## Does the minimum-selectivity formula hold if the stop layer does not share the film's rate variation?

I am etching 50 nm of polysilicon over 1.5 nm of SiO₂ and may lose at most $L_a$ = 0.5 nm of the oxide. The polysilicon thickness is $h(1\pm d)$ with $d$ = 0.03, its etch rate varies by a factor $1\pm u$ with $u$ = 0.05, and the fractional overetch is $o$ = 0.25. For selectivity $S$, the worst stop-layer loss is supposed to be

$$L_0=\frac{h}{S}\,B,\qquad B=\frac{(1+d)(1+o)(1+u)}{1-u}-(1-d).$$

I get $B$ = 0.453, hence a minimum selectivity $S_0=hB/L_a$ = 45.3. The formula takes the rate variation to be shared by both films. Where is that used, and how much does the answer change if the oxide responds to the non-uniformity more strongly than the polysilicon does?

## Answer

Sharing is used in one step, where the selectivity at the worst site is replaced by the nominal selectivity. If the stop layer's fractional rate variation is $n$ times the film's, the worst loss is multiplied by $(1+nu)/(1+u)$, so the first relative correction is $(n-1)u$. In the ion-driven model with assumed parameters set out below, the loss rises by 18.3 % for your stack.

### Where the assumption enters

Describe each site on the wafer by three factors:

- The film thickness is $hx$, with $1-d\le x\le 1+d$.
- The film etches at the rate $Rf$, with $1-u\le f\le 1+u$.
- The stop layer etches at the rate $(R/S)\,g$, with $g=1$ where $f=1$.

Thus $R$ is the nominal film rate, $S$ is the nominal selectivity, and the local selectivity is $Sf/g$. Take $0\le d<1$, $0\le u<1$ and $o\ge 0$, and let any combination of $x$ and $f$ occur. The rates are constant in time. The stop layer starts to etch at its full rate when the film above it clears, and it is not etched through.

The last site to clear is thick and slow. The overetch is counted as a fraction of that site's clearing time, so the etch ends at

$$t_{\rm end}=\frac{h}{R}\,T,\qquad T=\frac{(1+o)(1+d)}{1-u}.$$

A general site clears at $t_c=hx/(Rf)$. Its loss is the stop-layer rate times the exposure time:

$$\ell=\frac{Rg}{S}\,(t_{\rm end}-t_c)=\frac{h}{S}\,g\left(T-\frac{x}{f}\right)=\frac{h}{S}\,\frac{g}{f}\,(Tf-x).\tag{1}$$

No relation between $g$ and $f$ has been used so far. **The assumption of shared variation is the substitution $g=f$ in (1).** It leaves $\ell=(h/S)(Tf-x)$, which is largest at the thin, fast site, $x=1-d$ and $f=1+u$. There $Tf-x=B$, which gives your $L_0$.

### The first correction

Let a single cause drive both variations, so that $g$ is a function of $f$. Expand it about the nominal site and keep the linear term:

$$g=1+n(f-1),\qquad n=\left.\frac{dg}{df}\right|_{f=1}.\tag{2}$$

Take $n\ge 0$, and set $g=0$ wherever (2) would be negative. Shared variation is the case $n=1$.

The worst site has to be located again. Where $g>0$, the loss (1) decreases with $x$, and

$$\frac{\partial \ell}{\partial f}=\frac{h}{S}\left[n\left(T-\frac{x}{f}\right)+\frac{gx}{f^2}\right].$$

The first term is non-negative because $x/f\le(1+d)/(1-u)\le T$, and the second is positive. The worst site is therefore still the thin, fast one. Putting $g/f=(1+nu)/(1+u)$ into (1) gives

$$L=L_0\,\frac{1+nu}{1+u},\qquad \frac{L-L_0}{L_0}=\frac{(n-1)u}{1+u}=(n-1)u+O(u^2).\tag{3}$$

For $u>0$ your formula underestimates the loss if $n>1$ and overestimates it if $n<1$. The relative correction does not depend on $h$, $d$ or $o$, so shortening the overetch reduces $L$ and $L_0$ in the same proportion. Equivalently, your formula remains correct if $S$ is replaced by the selectivity at the worst site, $S(1+u)/(1+nu)$.

To first order in $d$, $u$ and $o$, the bracket is $B\approx o+2d+2u$. The leading change in the loss is then

$$L-L_0\approx\frac{h}{S}\,(n-1)\,u\,(o+2d+2u).$$

This is of second order, because the stop layer's rate variation multiplies an exposure time that is itself of first order. Its size relative to $L_0$ is governed by $(n-1)u$, so a small $u$ does not suffice to make it small: we need $n$.

### A model that fixes the sensitivity

Assume that both layers etch by an ion-driven process with a threshold:

$$r_i=J\,a_i\left(\sqrt{E}-\sqrt{E_i}\right)\quad\text{for }E>E_i,$$

and $r_i=0$ otherwise. Here $J$ is the ion flux, $E$ the ion energy and $a_i$ a constant, with $i=1$ for the film and $i=2$ for the stop layer. The thresholds and the nominal ion energy $E_0$ obey $E_1<E_2<E_0$.

If the flux varies across the wafer at fixed energy, both rates scale with $J$. Then $g=f$, and your formula needs no correction.

If the energy varies at fixed flux,

$$f-1=\frac{\sqrt{E}-\sqrt{E_0}}{\sqrt{E_0}-\sqrt{E_1}},\qquad g-1=\frac{\sqrt{E}-\sqrt{E_0}}{\sqrt{E_0}-\sqrt{E_2}}.$$

The numerators are equal, so (2) holds in this model with no higher terms, and

$$n=\frac{\sqrt{E_0}-\sqrt{E_1}}{\sqrt{E_0}-\sqrt{E_2}}>1,\qquad S=nS_\infty,\tag{4}$$

where $S_\infty=a_1/a_2$ is the limit of the selectivity at high ion energy. The factor by which the threshold difference raises the selectivity is the same factor by which it amplifies the stop layer's non-uniformity.

### Size of the correction in your stack

Assume $E_0$ = 60 eV, $E_1$ = 20 eV, $E_2$ = 50 eV and $S_\infty$ = 10. These are model parameters, so the results below belong to the model and are not properties of polysilicon or SiO₂. Attribute the whole of your $u$ to ion energy, which then ranges from 57.5 to 62.6 eV.

Equation (4) gives $n$ = 4.85 and $S$ = 48.5. This exceeds your $S_0$, and the shared-variation formula predicts a loss of 0.467 nm, inside the allowance.

The first-order correction is $(n-1)u$ = 19.3 %, and the closed form in (3) gives 18.3 %. The worst loss becomes **0.553 nm, which exceeds the allowed 0.5 nm**. The selectivity at the worst site is 41.0, below $S_0$. The oxide remaining there is 0.947 nm thick, so the premise that it is not etched through is met.

### The corrected minimum selectivity

The requirement depends on how the selectivity is raised. If $S_\infty$ is raised with the energies unchanged, $n$ stays fixed, and $L\le L_a$ gives

$$S\ge S_0\,\frac{1+nu}{1+u},$$

which is 53.6 here.

If instead the stop layer's threshold $E_2$ is raised at fixed $E_0$, $E_1$, $S_\infty$ and $u$, then $n=S/S_\infty$ grows with $S$. Equation (3) becomes

$$L=\frac{hB}{1+u}\left(\frac{1}{S}+\frac{u}{S_\infty}\right),\tag{5}$$

and the requirement is

$$S\ge\left(\frac{1+u}{S_0}-\frac{u}{S_\infty}\right)^{-1},$$

provided the bracket is positive. For your stack this is 55.0, reached at $E_2$ = 51.1 eV. The table follows this route for four assumed thresholds.

| $E_2$ (eV) | $n$ | $S$ | $L_0$ (nm) | $L$ (nm) | $(L-L_0)/L_0$ (%) |
|---|---|---|---|---|---|
| 40 | 2.30 | 23.0 | 0.983 | 1.04 | 6.21 |
| 50 | 4.85 | 48.5 | 0.467 | 0.553 | 18.3 |
| 55 | 9.93 | 99.3 | 0.228 | 0.325 | 42.5 |
| 58 | 25.1 | 251 | 0.0901 | 0.194 | 115 |

In the last row the loss is more than twice the shared-variation value. As $E_2$ approaches $E_0$ from below, $S$ diverges and $L_0$ tends to zero, but (5) tends to

$$L_{\rm floor}=\frac{hB\,u}{(1+u)\,S_\infty},$$

which is 0.108 nm here. The loss stays finite because the ions at the fast site remain above the stop layer's threshold when those at the nominal site have reached it. Within $E_1<E_2<E_0$ and at fixed $S_\infty$, an allowance at or below $L_{\rm floor}$ cannot be met by any nominal selectivity.

The worst stop-layer loss in your stack is plotted against the nominal selectivity, which is raised through $E_2$ at fixed $E_0$ = 60 eV, $E_1$ = 20 eV, $S_\infty$ = 10 and $u$ = 0.05. The shared-variation loss $L_0$ falls as $1/S$ and meets the 0.5 nm allowance at $S_0$ = 45.3. The loss $L$ from (5) meets it only at $S$ = 55.0 and then levels off toward $L_{\rm floor}$ = 0.108 nm, so the ratio $L/L_0$ keeps growing with $S$.

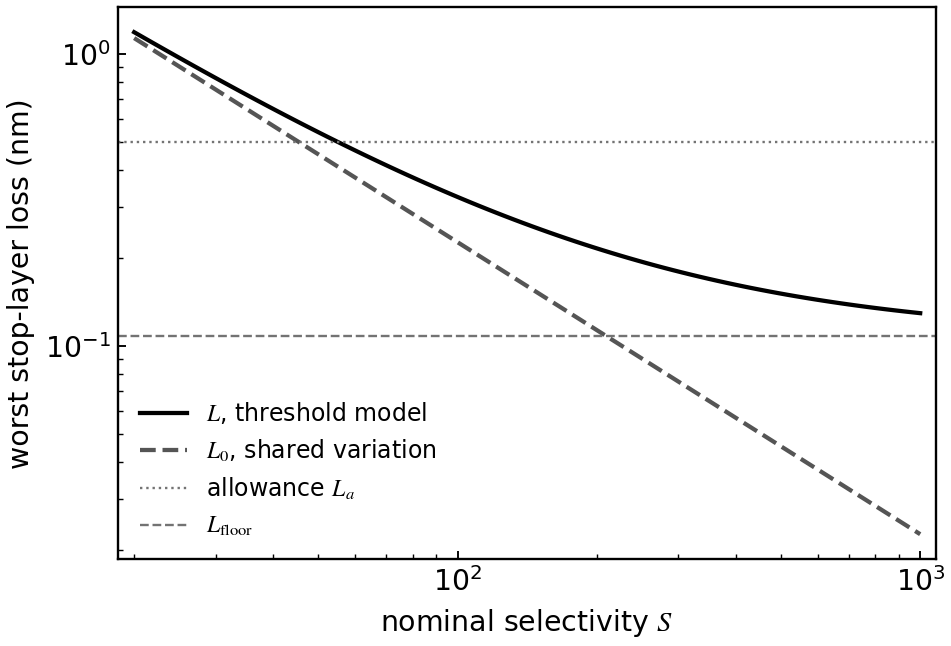

